# Dopant transient in continuous Czochralski feeding

A silicon melt of constant mass $M$ is fed with doped silicon while a crystal grows from it. Let $m$ be the crystallised mass, $C$ the mass fraction of dopant in the melt, $C_0$ its value at $m=0$, $C_f$ the mass fraction in the feed and $C_s$ the mass fraction in the solid that is freezing. The claim is

$$C_s(m)=C_f+(kC_0-C_f)\,e^{-km/M}.$$

The premises are a well-mixed melt, feed that melts and mixes at once, no evaporation, no dopant from the crucible, no diffusion in the solid, and a constant segregation coefficient $k=C_s/C>0$. The comments below take the statement phrase by phrase.

## 1. "Constant mass": why the exponent has $k$ and not $1-k$

While a mass $dm$ freezes, a mass $dm_f$ is fed. The balances of total mass and of dopant are

$$dM=dm_f-dm,\qquad d(MC)=C_f\,dm_f-kC\,dm.$$

Subtracting $C\,dM$ from the second balance gives

$$M\,dC=(C_f-C)\,dm_f+(1-k)\,C\,dm.$$

The factor $1-k$ belongs to rejection of dopant at the interface. Constant $M$ requires $dm_f=dm$, and the feed then dilutes the melt by $-C\,dm$. The two terms combine to

$$M\frac{dC}{dm}=C_f-kC.$$

Without feed, $dm_f=0$ and the factor $1-k$ stays. That case returns in comment 7.

## 2. "Crystallised mass": why the pull rate is absent

In time, the balance reads $M\,dC/dt=(C_f-kC)\,dm/dt$. For any positive growth rate $dm/dt$, division by that rate removes it. A change of pull rate therefore changes when a composition is reached, but not the crystallised mass at which it is reached, provided that $k$ stays constant and the feed keeps pace.

The balance also does not ask which crystal received the mass. If several crystals are pulled in turn from one melt, with $M$ kept constant throughout, $m$ is the running total over all of them.

## 3. The smallest model: two components, two modes

Write $x=m/M$ and treat the feed concentration as a second component that does not change:

$$\frac{d}{dx}\begin{pmatrix}C\\ C_f\end{pmatrix}=A\begin{pmatrix}C\\ C_f\end{pmatrix},\qquad A=\begin{pmatrix}-k&1\\0&0\end{pmatrix}.$$

One component would not do. A single homogeneous linear equation with a constant coefficient gives a pure exponential, which cannot start at one positive value and settle at a different positive value.

The matrix has two modes:

- eigenvalue $0$ with vector $(1,k)^T$, a melt in balance with its feed;
- eigenvalue $-k$ with vector $(1,0)^T$, an excess of dopant in the melt that decays.

The starting state splits into them as

$$\begin{pmatrix}C_0\\ C_f\end{pmatrix}=\frac{C_f}{k}\begin{pmatrix}1\\k\end{pmatrix}+\left(C_0-\frac{C_f}{k}\right)\begin{pmatrix}1\\0\end{pmatrix}.$$

The first part stays and the second is multiplied by $e^{-kx}$, so

$$C(m)=\frac{C_f}{k}+\left(C_0-\frac{C_f}{k}\right)e^{-km/M}.$$

Multiplication by $k$ gives the claimed $C_s(m)$. The two-mode model and the general statement agree for every $m\ge 0$, and no limit has been taken.

**Numbers.** Take a model melt of silicon with boron as dopant and an assumed segregation coefficient $k$ = 0.8. The melt mass is 100 kg, the starting melt has $C_0$ = 5 × 10⁻⁸, and the feed has $C_f$ = 8 × 10⁻⁸, both as mass fractions. In the table, the second and third columns come from the matrix exponential $e^{Ax}$ applied to the starting state, and the last column comes from the general statement.

| $m/M$ | melt $C$, two modes | crystal $kC$, two modes | crystal $C_s$, general statement |
|---|---|---|---|
| 0 | 5 × 10⁻⁸ | 4.000 × 10⁻⁸ | 4.000 × 10⁻⁸ |
| 1 | 7.753 × 10⁻⁸ | 6.203 × 10⁻⁸ | 6.203 × 10⁻⁸ |
| 2 | 8.991 × 10⁻⁸ | 7.192 × 10⁻⁸ | 7.192 × 10⁻⁸ |
| 4 | 9.796 × 10⁻⁸ | 7.837 × 10⁻⁸ | 7.837 × 10⁻⁸ |

## 4. "Initial" and "final": which phase has which concentration

At $m=0$ the melt has $C_0$, but the first solid has $kC_0$. For $m\to\infty$ the solid tends to $C_f$, while the melt tends to $C_f/k$. In the steady state, the dopant that enters with a mass of feed leaves with the same mass of crystal, so their concentrations must be equal. The melt adjusts itself until its solid has that concentration.

Equal doping of feed and starting melt, $C_0=C_f$, therefore does not remove the transient when $k\neq1$. The condition for a uniform crystal is that the second mode has zero amplitude:

$$C_0=\frac{C_f}{k}.$$

In the model this is a melt concentration of 1.00 × 10⁻⁷. Below it the crystal concentration rises with $m$; above it the concentration falls. In neither case does it cross $C_f$, because the exponential keeps its sign.

The plot below shows $C_s/C_f$ against $m/M$ for four starting melts, with $k$ = 0.8 and $C_f$ = 8 × 10⁻⁸ held fixed. Only the melt with $C_0=C_f/k$ gives a uniform crystal; with $C_0=C_f$ the crystal still starts below $C_f$ and rises towards it.

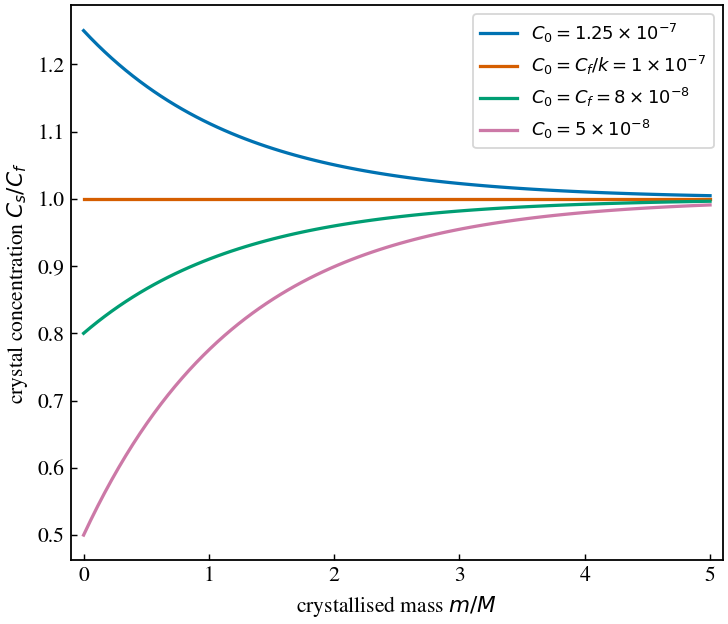

## 5. "Transient": how much crystal it takes

The decay mass is $M/k$. To bring the crystal within a relative distance $\delta$ of $C_f$, set $|C_s-C_f|=\delta C_f$. If the starting distance is larger than this, the required mass is

$$m_\delta=\frac{M}{k}\ln\frac{|kC_0-C_f|}{\delta C_f}.$$

For $\delta$ = 0.05 the model gives $m_\delta$ = 288 kg. A smaller $k$ lengthens the decay mass, since each unit of crystal then carries less of a given melt excess away.

The local value $C_s(m)$ must also be kept apart from the mean over the crystal grown so far. The dopant in that crystal is what was there at the start, plus what was fed, minus what is still in the melt. Division by $m$ gives

$$\overline{C_s}(m)=C_f-\frac{M}{m}\,[\,C(m)-C_0\,].$$

At $m=M$ the model has a mean of 5.247 × 10⁻⁸, while the solid freezing at that moment has 6.203 × 10⁻⁸.

The total shortfall of the crystal against a uniform one follows by integration:

$$\int_0^\infty (C_f-C_s)\,dm=M\left(\frac{C_f}{k}-C_0\right).$$

This is the dopant that the melt retains on its way to the steady state. In the model it amounts to 5 mg. Raising the dopant content of the starting melt by this mass, with $M$ held fixed, gives $C_0=C_f/k$ and removes the transient.

## 6. "By mass": what changes with atoms per volume

The balance adds masses, so $C$, $C_s$ and $C_f$ are mass fractions and $k$ is a ratio of mass fractions. Let $\mu$ be the mass of a dopant atom, and $\rho_s$ and $\rho_l$ the densities of solid and melt. The number densities of dopant are

$$n_s=\frac{C_s\rho_s}{\mu},\qquad n_l=\frac{C\rho_l}{\mu},\qquad \frac{n_s}{n_l}=k\,\frac{\rho_s}{\rho_l}.$$

A segregation coefficient defined by atoms per volume must therefore be multiplied by $\rho_l/\rho_s$ before it enters the exponent.

Crystal and feed are both solid silicon. If they are given at the same density $\rho_s$, the factor $\rho_s/\mu$ is common to all terms, and

$$n_s(m)=n_f+[\,n_s(0)-n_f\,]\,e^{-km/M}.$$

Here $n_f$ is the number density of dopant in the solid feed and $n_s(0)$ that in the first crystal. The $k$ in the exponent remains the ratio of mass fractions.

## 7. "Continuous": what feeding in portions does

Now let a mass $gM$ freeze without feed, with $0<g<1$, and then add the same mass of feed and mix. During freezing the remaining melt mass $L$ falls from $M$ to $(1-g)M$. The dopant balance $d(LC)=kC\,dL$ has the solution

$$C=C_n\left(\frac{L}{M}\right)^{k-1},$$

where $C_n$ is the melt concentration after $n$ refills. The dopant left at the end of freezing is $MC_n(1-g)^k$. The refill adds $gMC_f$, so that

$$C_{n+1}=q\,C_n+g\,C_f,\qquad q=(1-g)^k.$$

This recursion has the closed solution

$$C_n=C_*+(C_0-C_*)\,q^n,\qquad C_*=\frac{gC_f}{1-q}.$$

It again has one constant and one decaying mode. To recover continuous feeding, let $g\to0$ at fixed $ng=m/M$. Then

$$q^n=\exp\left[\frac{km}{M}\,\frac{\ln(1-g)}{g}\right]\to e^{-km/M},\qquad \frac{g}{1-q}\to\frac1k,$$

and $C_n$ tends to the $C(m)$ of comment 3.

At finite $g$ there are two differences. Since $\ln(1-g)<-g$, the decaying mode shrinks faster per crystallised mass than with continuous feed. And for $0<k<1$, Bernoulli's inequality $(1-g)^k<1-kg$ gives $C_*<C_f/k$, so the refilled melt settles at a lower concentration.

For portions with $g$ = 0.25, the model melt just after a refill compares with the continuously fed melt as follows.

| $m/M$ | refills $n$ | melt $C_n$, portions | melt $C$, continuous |
|---|---|---|---|
| 1 | 4 | 7.845 × 10⁻⁸ | 7.753 × 10⁻⁸ |
| 4 | 16 | 9.609 × 10⁻⁸ | 9.796 × 10⁻⁸ |
| $\infty$ | $\infty$ | 9.728 × 10⁻⁸ | 1.000 × 10⁻⁷ |

The melt fed in portions is ahead at $m=M$ and behind at $m=4M$, as the faster decay and the lower plateau together allow.

The crystal no longer becomes uniform. In the repeating state each portion has the mean concentration $C_f$, because $gMC_f$ enters and leaves per cycle. Within a portion, however, the solid runs from $kC_*$ to $kC_*(1-g)^{k-1}$. In the model these ends are 7.783 × 10⁻⁸ and 8.244 × 10⁻⁸. The ratio of the ends, $(1-g)^{k-1}$, tends to 1 as $g\to0$, which restores the uniform plateau of the general statement.